\section*{Convergence radius and truncation error of distributed multipoles}

\subsection*{1. Premises and conventions}

A molecule is a finite set of fixed point charges $q_i$ in vacuum, interacting by Coulomb's law, without polarisation or exchange. Units are SI, $k=1/(4\pi\varepsilon_0)$, and potentials vanish at infinity.

Choose a set of sites $a,b,\dots$ and assign each charge to one of them. Let $\mathbf d_i$ be the vector from the site to its charge $i$, and $d_i$ its length. The radius and the absolute charge of site $a$ are
\begin{equation}
d_a=\max_{i\in a}d_i,\qquad A_a=\sum_{i\in a}|q_i| .
\end{equation}
Its multipole moments of rank $l$ are
\begin{equation}
Q^a_{lm}=\sum_{i\in a}q_i\,d_i^{\,l}\,C_{lm}(\hat{\mathbf d}_i),\qquad
C_{lm}=\sqrt{\frac{4\pi}{2l+1}}\;Y_{lm}.
\end{equation}
The $2l+1$ functions $u^lC_{lm}(\hat{\mathbf u})$ form a basis of the homogeneous harmonic polynomials of degree $l$ in $\mathbf u$. To move a charge to a site and represent it up to rank $L$ is to replace it by its contributions to the moments with $l\le L$. A one-centre expansion is the case of a single site.

\subsection*{2. An integral for the Coulomb kernel}

We expand $1/|\mathbf R-\mathbf u|$ for $u<R$. Take the $z$ axis along $\mathbf R$ and define
\begin{equation}
w(\mathbf u)=u_z+\mathrm i\,(u_x\cos\varphi+u_y\sin\varphi),\qquad
\langle g\rangle=\frac1{2\pi}\int_0^{2\pi}g\,\mathrm d\varphi .
\end{equation}
Three properties of $w$ are needed.
\begin{enumerate}
\item It is linear in $\mathbf u$.
\item $|w|\le u$, because $(u_x\cos\varphi+u_y\sin\varphi)^2\le u_x^2+u_y^2$ by the Cauchy--Schwarz inequality.
\item $w^l$ is harmonic, since $\nabla^2w^l=l(l-1)w^{l-2}(1-\cos^2\varphi-\sin^2\varphi)=0$. Being also homogeneous of degree $l$, it is a combination of the $u^lC_{lm}$. Hence $\sum_{i\in a}q_i\,w(\mathbf d_i)^l$ is a linear combination of the moments $Q^a_{lm}$ of rank $l$.
\end{enumerate}

Put $X=R-u_z>0$ and $Y=(u_x^2+u_y^2)^{1/2}$. A shift of the origin of $\varphi$ turns $R-w$ into $X-\mathrm iY\cos\varphi$. The imaginary part of its reciprocal changes sign under $\varphi\to\varphi+\pi$ and averages to zero. The real part gives, with $\tau=\tan\varphi$,
\begin{equation}
\begin{aligned}
\Big\langle\frac1{R-w}\Big\rangle
&=\frac2\pi\int_0^{\pi/2}\frac{X\,\mathrm d\varphi}{X^2+Y^2\cos^2\varphi}
=\frac2\pi\int_0^\infty\frac{X\,\mathrm d\tau}{X^2\tau^2+X^2+Y^2}\\
&=\frac1{\sqrt{X^2+Y^2}}=\frac1{|\mathbf R-\mathbf u|}.
\end{aligned}
\end{equation}
By property 2 the geometric series in $w/R$ converges uniformly in $\varphi$, so it may be averaged term by term:
\begin{equation}\label{eq:kernel}
\frac1{|\mathbf R-\mathbf u|}=\sum_{l=0}^\infty\frac{\langle w^l\rangle}{R^{l+1}},\qquad
\langle w^l\rangle=u^lP_l(\cos\gamma).
\end{equation}
The second equality is Laplace's integral for the Legendre polynomial, with $\gamma$ the angle between $\mathbf u$ and $\mathbf R$. Property 2 then gives $|P_l(\cos\gamma)|\le1$.

\subsection*{3. Error of the potential}

Let a charge $q$ lie at $\mathbf d$ and the field point at $\mathbf R$, both measured from the site, with $R>d$. By property 3, term $l$ of \eqref{eq:kernel} with $\mathbf u=\mathbf d$, multiplied by $kq$, is the potential of the rank-$l$ moments. The potential $V$ and its representation $V_L$ up to rank $L$ therefore differ by
\begin{equation}
V-V_L=\frac{kq}{R}\sum_{l=L+1}^\infty\Big(\frac dR\Big)^lP_l(\cos\gamma).
\end{equation}
Use $|P_l|\le1$ and sum the geometric tail:
\begin{equation}\label{eq:bound}
\boxed{\;|V-V_L|\le k|q|\,f_L(d,R),\qquad f_L(d,R)=\frac{(d/R)^{L+1}}{R-d}\;}
\end{equation}
At $\gamma=0$ every $P_l$ equals 1 and the bound is attained, so no smaller direction-independent bound exists.

The function $f_L$ increases with $d$ and decreases with $R$. For a molecule, let $R_a$ be the distance from site $a$ to the field point. If $R_a>d_a$ for every site, the triangle inequality gives
\begin{equation}\label{eq:molecule}
|V-V_L|\le k\sum_a\sum_{i\in a}|q_i|\,f_L(d_i,R_a)\le k\sum_aA_a\,f_L(d_a,R_a).
\end{equation}
The right side tends to zero as $L\to\infty$. The expansion thus converges at every point outside all the spheres of radius $d_a$ about the sites.

\paragraph{Divergence.} With $t=d/R$, the series for one charge is $kq/R$ times the Taylor series
\begin{equation}
\sum_{l=0}^\infty t^lP_l(\cos\gamma)=\big[(1-t\,\mathrm e^{\mathrm i\gamma})(1-t\,\mathrm e^{-\mathrm i\gamma})\big]^{-1/2}.
\end{equation}
The singularities $t=\mathrm e^{\pm\mathrm i\gamma}$ lie on the unit circle. As a power series in $1/R$ the expansion therefore has radius of convergence $1/d$ for every $\gamma$, and it diverges for $R<d$.

Adding series of strictly larger radius leaves a radius of convergence unchanged. This gives a \emph{divergence criterion} for a finite weighted sum of kernels \eqref{eq:kernel} with a common $\mathbf R$: if the longest vectors $\mathbf u$ share one angle $\gamma$ and their weights have a non-zero sum, the series in $1/R$ diverges for $R<u_{\max}$.

\subsection*{4. The site--site series}

Let site $a$ belong to one molecule and site $b$ to another. Let $\mathbf R$ point from $a$ to $b$, with $R=R_{ab}$. The interaction energy of their charges is
\begin{equation}
U_{ab}=k\sum_{i\in a}\sum_{j\in b}\frac{q_iq_j}{|\mathbf R-(\mathbf d_i-\mathbf d_j)|}.
\end{equation}
Suppose $R>d_a+d_b$. Then $\mathbf u=\mathbf d_i-\mathbf d_j$ satisfies $u\le d_a+d_b<R$, and \eqref{eq:kernel} applies to each pair. By linearity $w(\mathbf u)=w(\mathbf d_i)-w(\mathbf d_j)$. The binomial theorem splits the term of order $n$ into terms with $l+l'=n$:
\begin{equation}\label{eq:terms}
U_{ll'}=\frac{k\,(-1)^{l'}}{R^{l+l'+1}}\binom{l+l'}{l}
\Big\langle\sum_{i\in a}q_i\,w(\mathbf d_i)^l\sum_{j\in b}q_j\,w(\mathbf d_j)^{l'}\Big\rangle .
\end{equation}
By property 3, $U_{ll'}$ is the interaction of rank $l$ on $a$ with rank $l'$ on $b$. By property 2,
\begin{equation}\label{eq:majorant}
|U_{ll'}|\le kA_aA_b\binom{l+l'}{l}\frac{d_a^{\,l}\,d_b^{\,l'}}{R^{l+l'+1}}.
\end{equation}
At fixed $n$ the right sides add up to $kA_aA_b(d_a+d_b)^n/R^{n+1}$, the term of a geometric series. Hence $\sum U_{ll'}$ converges absolutely to $U_{ab}$, in any order of summation, if
\begin{equation}\label{eq:condition}
\boxed{\;R_{ab}>d_a+d_b\;}
\end{equation}
Keeping the terms with $l+l'\le N$ leaves the geometric tail as a bound on the error:
\begin{equation}\label{eq:energy}
|\Delta U_{ab}|\le kA_aA_b\,f_N(d_a+d_b,R).
\end{equation}

Alternatively keep $l\le L_a$ and $l'\le L_b$. Each omitted term has $l>L_a$ or $l'>L_b$. For the first group, sum \eqref{eq:majorant} over all $l'$ with the negative binomial series
\begin{equation}
\sum_{l'=0}^\infty\binom{l+l'}{l}\frac{d_b^{\,l'}}{R^{l+l'+1}}=\frac1{(R-d_b)^{l+1}} .
\end{equation}
Multiplying by $d_a^{\,l}$ and summing over $l>L_a$ gives $f_{L_a}(d_a,R-d_b)$. The second group follows by exchanging the sites. Terms in both groups are counted twice, which preserves the inequality:
\begin{equation}
|\Delta U_{ab}|\le kA_aA_b\big[f_{L_a}(d_a,R-d_b)+f_{L_b}(d_b,R-d_a)\big].
\end{equation}

Condition \eqref{eq:condition} cannot be weakened without knowledge of the directions. Give each site one charge, displaced towards the other site. Then $w(\mathbf d_i)=d_a$ and $w(\mathbf d_j)=-d_b$, so all terms \eqref{eq:terms} have the same sign and attain \eqref{eq:majorant}. The bound \eqref{eq:energy} is attained for $R>d_a+d_b$, and the series diverges for $R\le d_a+d_b$.

\subsection*{5. The nearest-site rule}

Fix the sites and give them the same rank $L$. Reassigning a charge changes both $d$ and $R$, so compare assignments at a fixed distance $\rho$ between the charge and the field point. Since $R\ge\rho-d$ and $f_L$ decreases with $R$, \eqref{eq:bound} gives for $\rho>2d$
\begin{equation}
|V-V_L|\le\frac{k|q|}{\rho-2d}\Big(\frac d{\rho-d}\Big)^{L+1}.
\end{equation}
The logarithmic derivative of this bound with respect to $d$ is
\begin{equation}
\frac{(L+1)\rho}{d(\rho-d)}+\frac2{\rho-2d}>0 .
\end{equation}
The bound is therefore smallest, for every $L$, when the charge is moved to its \emph{nearest} site.

This assignment minimises each $d_i$ and hence the largest site radius of the molecule. By \eqref{eq:condition}, all site--site series converge once every $R_{ab}$ exceeds the sum of the largest site radii of the two molecules. The nearest-site rule minimises this threshold too.

\subsection*{6. Elongated molecules at contact}

Take two identical rods of length $2p$, with charges at axial positions $x_i\in[-p,p]$ and equal charges $q\ne0$ at the two ends. Place them parallel and side by side, with the vector $\mathbf R$ between their centres perpendicular to the axes. Define contact by $R=D$, where $D$ is the width assigned to a rod.

With one site at each centre, $u=|x_i-x_j|$. The longest vectors $\mathbf u$ belong to the two pairs of opposite ends. They have $u=2p$, $\gamma=\pi/2$ and total weight $2q^2$. By the divergence criterion, the series in $1/R$ diverges for $R<2p$. It thus fails at contact whenever the length exceeds the width, although no two charges coincide and the energy is finite.

Now put sites along each rod at spacing $\delta$, ends included. The nearest-site rule gives $d_a,d_b\le\delta/2$, while $R_{ab}\ge D$. Condition \eqref{eq:condition} holds at contact if $\delta<D$, whatever the length.

\subsection*{7. Illustration: above the ring centre of benzene}

Model benzene by six C--H units lying along the radii of a regular hexagon. All parameters are assumed, and the results are those of the model. Each unit has
\begin{itemize}
\item a charge $q_{\mathrm H}=0.1\,e$ at radius $r_{\mathrm H}=2.5$~\AA;
\item two charges $q_\pi=-0.5\,e$ at $h=0.4$~\AA\ above and below the carbon position, which has radius $r_{\mathrm C}=1.4$~\AA;
\item a charge $q_{\mathrm C}=-q_{\mathrm H}-2q_\pi=0.9\,e$ on the carbon, making the unit neutral.
\end{itemize}
Here $e$ is the elementary charge. On the sixfold axis at height $z>0$, put $R_{\mathrm C}=(z^2+r_{\mathrm C}^2)^{1/2}$ and $R_{\mathrm H}=(z^2+r_{\mathrm H}^2)^{1/2}$. Coulomb's law gives
\begin{equation}
V=6k\Big[\frac{q_{\mathrm H}}{R_{\mathrm H}}+\frac{q_{\mathrm C}}{R_{\mathrm C}}
+\sum_\pm\frac{q_\pi}{\sqrt{(z\pm h)^2+r_{\mathrm C}^2}}\Big].
\end{equation}
At $z_1=2.0$~\AA\ this is $-1.32$~V, and at $z_2=3.5$~\AA\ it is $-0.489$~V.

\paragraph{One site at the centre.} The charges $q_\pi$ lie at distance $s=(r_{\mathrm C}^2+h^2)^{1/2}=1.46$~\AA\ from it. Odd ranks vanish because $P_l(-x)=(-1)^lP_l(x)$, leaving
\begin{equation}
V_L^{\mathrm c}=6k\sum_{\substack{l\le L\\ l\ \mathrm{even}}}
\frac{(q_{\mathrm H}r_{\mathrm H}^l+q_{\mathrm C}r_{\mathrm C}^l)P_l(0)+2q_\pi s^lP_l(h/s)}{z^{l+1}} .
\end{equation}
The six hydrogen charges are the farthest and share $\gamma=\pi/2$. The series therefore converges for $z>r_{\mathrm H}$ and diverges for $z<r_{\mathrm H}$.

\paragraph{Twelve atomic sites.} The nearest-site rule moves each $q_\pi$ to its carbon, with $d=h$ and $\cos\gamma=\pm z/R_{\mathrm C}$. The other charges have $d=0$. Thus
\begin{equation}
V_L^{\mathrm{at}}=6k\Big[\frac{q_{\mathrm H}}{R_{\mathrm H}}+\frac{q_{\mathrm C}}{R_{\mathrm C}}
+2q_\pi\sum_{\substack{l\le L\\ l\ \mathrm{even}}}\frac{h^lP_l(z/R_{\mathrm C})}{R_{\mathrm C}^{l+1}}\Big].
\end{equation}
Since $R_{\mathrm C}\ge r_{\mathrm C}>h$, this series converges at every height.

\paragraph{Errors.} For even $L$ both expansions have $V_L=V_{L+1}$, so the first bound in \eqref{eq:molecule} may be used with $L+1$:
\begin{equation}
\begin{aligned}
B_L^{\mathrm c}&=6k\big[|q_{\mathrm H}|f_{L+1}(r_{\mathrm H},z)+|q_{\mathrm C}|f_{L+1}(r_{\mathrm C},z)+2|q_\pi|f_{L+1}(s,z)\big],\quad z>r_{\mathrm H},\\
B_L^{\mathrm{at}}&=12k|q_\pi|\,f_{L+1}(h,R_{\mathrm C}).
\end{aligned}
\end{equation}

\begin{center}
\begin{tabular}{ccrrrr}
\hline
height & $L$ & $V-V_L^{\mathrm c}$ (V) & $B_L^{\mathrm c}$ (V) & $V-V_L^{\mathrm{at}}$ (mV) & $B_L^{\mathrm{at}}$ (mV)\\
\hline
$z_1$ & 0 & $-1.32$ & none & $-477$ & $1140$\\
$z_1$ & 2 & $2.73$ & none & $4.65$ & $30.5$\\
$z_1$ & 4 & $-3.31$ & none & $0.284$ & $0.819$\\
$z_1$ & 6 & $3.76$ & none & $0.00200$ & $0.0220$\\
\hline
$z_2$ & 0 & $-0.489$ & $17.6$ & $-206$ & $289$\\
$z_2$ & 2 & $0.266$ & $4.46$ & $-1.14$ & $3.25$\\
$z_2$ & 4 & $-0.102$ & $1.52$ & $0.00133$ & $0.0366$\\
$z_2$ & 6 & $0.0385$ & $0.648$ & $1.25 \times 10^{-4}$ & $4.12 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

At $z_1<r_{\mathrm H}$ the magnitude of the one-centre error grows from row to row. At $z_2>r_{\mathrm H}$ it falls, but at rank 6 it still exceeds the bound for atomic sites at rank 2.

The height $z$ is varied continuously in the figure, which shows $|V-V_L|$ on the axis of the same model for one centre at ranks 2, 4 and 6, and for atomic sites at rank 2 together with the bound $B_2^{\mathrm{at}}$. Raising the rank reduces the one-centre error above $r_{\mathrm H}=2.5$~\AA, where the series converges, but increases it well below that height. The atomic-site error stays under its bound, which lies below all three one-centre curves over the range shown; the sharp dip marks a change of sign of $V-V_2^{\mathrm{at}}$.

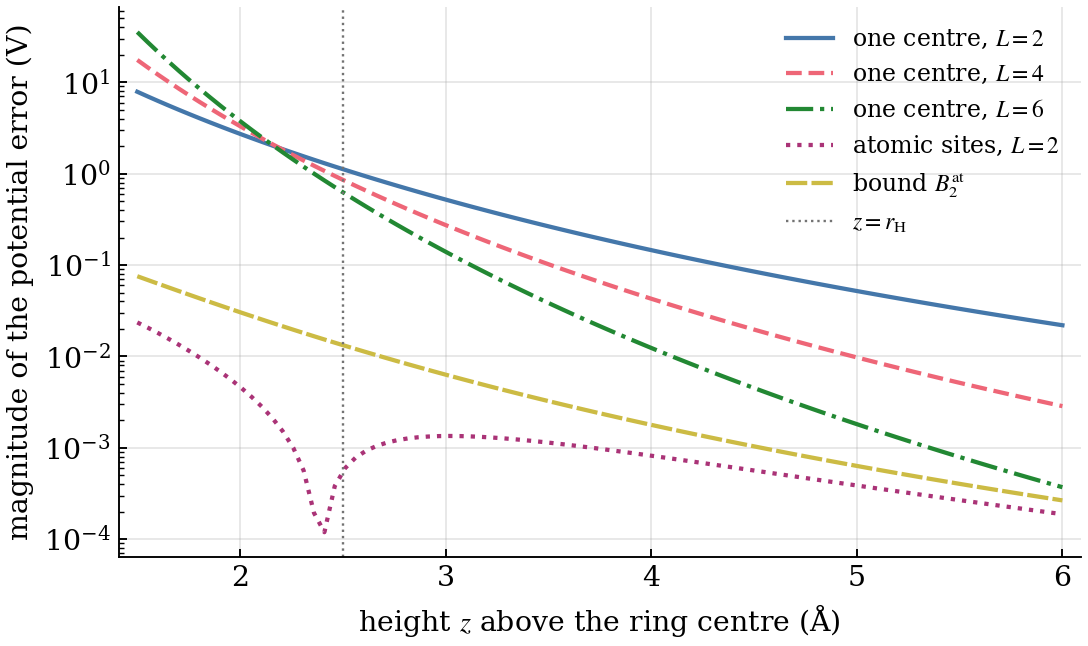

Finally, translate a copy of the ring along the axis to the height $z_2$. The six pairs of diametrically opposite hydrogen charges, one from each ring, have the longest $\mathbf u$, with $\gamma=\pi/2$ and $u=2r_{\mathrm H}=5.0$~\AA. This exceeds $z_2$, so the one-centre energy series in $1/R$ diverges at a height where the one-centre potential converges. The atomic sites have $d_a+d_b\le2h=0.8$~\AA\ and $R_{ab}\ge z_2>2h$, so every site--site series converges.